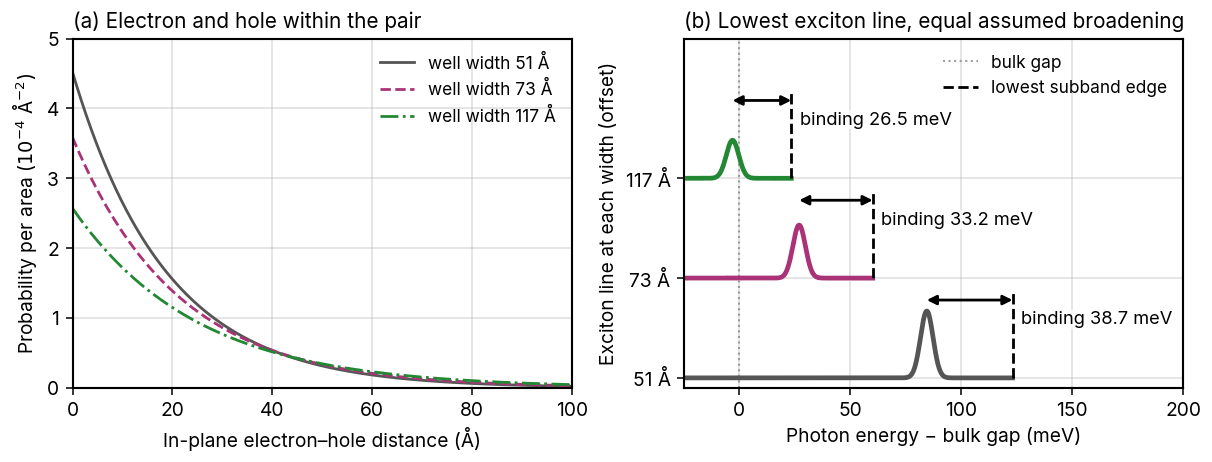

Follow one electron, lifted by a photon across the gap of a model semiconductor and held in a layer between two impenetrable walls. It leaves a hole behind in the same layer. Start with the walls 117 Å apart, the green case, then bring them closer.

**The walls set a price.** A particle confined to a width $L$ must fit half a wavelength between the walls, which costs kinetic energy proportional to $1/(mL^2)$. The electron and the hole both pay. With masses of 0.161 and 0.434 free-electron masses, the lighter electron pays about 73% of the total. Added to the bulk gap, this total gives the dashed subband edge in panel (b), the least energy that makes an unbound pair.

**The hole gives some of it back.** The two charges attract, so a bound pair costs less than the edge by its binding energy, the length of the double arrow. Look at which side of the dotted line the green peak falls. In this well, attraction returns more than confinement charges.

**Now move the walls in.** The edge climbs as $1/L^2$, so going from 117 to 51 Å multiplies its height above the bulk gap by $(117/51)^2 \approx 5.3$. The binding grows only by a factor of $38.7/26.5 \approx 1.5$. Confinement therefore wins, and the peaks march to the right.

The changeover can be located. The green edge lies about 23.5 meV above the bulk gap. At 107 Å it would lie at $23.5\,(117/107)^2 \approx 28$ meV, and a straight-line interpolation between the upper two binding energies also gives about 28 meV there. Near that width, the exciton line should pass through the bulk gap.

**Why does the binding grow at all?** In a wide well, the electron and hole can sit directly above one another in the plane and still be far apart across the layer. Narrowing the well removes much of that separation, so being close in the plane brings a larger Coulomb reward. The electron responds by moving inward: a squeeze *across* the layer also shrinks the pair *along* it.

Panel (a) shows this contraction. Each curve is a probability per area, and its total over the plane must be one. What the grey curve gains near zero distance it must lose farther out, so it has to cross the green one. Find that crossing: inside it the narrow well has the denser pair, outside it the wide well does.

**Contraction has its own cost.** The calculation is variational: the in-plane wavefunction is taken as $e^{-\rho/\lambda}$, where $\rho$ is the in-plane distance and the length $\lambda$ is chosen to minimise the energy. For this shape, the density at zero distance is $P_0 = 2/(\pi\lambda^2)$, and the kinetic energy of the relative motion is

$$K=\frac{\hbar^2}{2\mu\lambda^2}=\frac{\pi\hbar^2}{4\mu}\,P_0 ,$$

with $\mu$ the reduced mass of the pair. Here that amounts to 5.1 meV for every unit on the vertical axis of panel (a). Read where the green and grey curves start, and multiply the difference by 5.1 meV: the electron and hole pay roughly 10 meV more to stay close in the narrow well. Yet the binding still rises by 12.2 meV. The Coulomb energy must therefore have deepened by about 22 meV, with nearly half of the gain spent on contraction.

This trend belongs to hard walls. With finite barriers, the carriers would leak out of a sufficiently narrow well, and the binding would pass through a maximum and fall again.

**The photon notices the contraction too.** Light creates the electron and hole at the same place, so the strength of the line per area of layer is proportional to $P_0$. All three peaks have been given the same assumed broadening, which lets their heights stand for their strengths. Measure the grey and green peaks from their own baselines and take the ratio; then take the ratio of the two starting values in panel (a). They agree, and the square root of either is the factor by which $\lambda$ has shrunk, about 1.3. The height of a line in the spectrum thus records how closely the electron keeps to its hole.

A run of the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
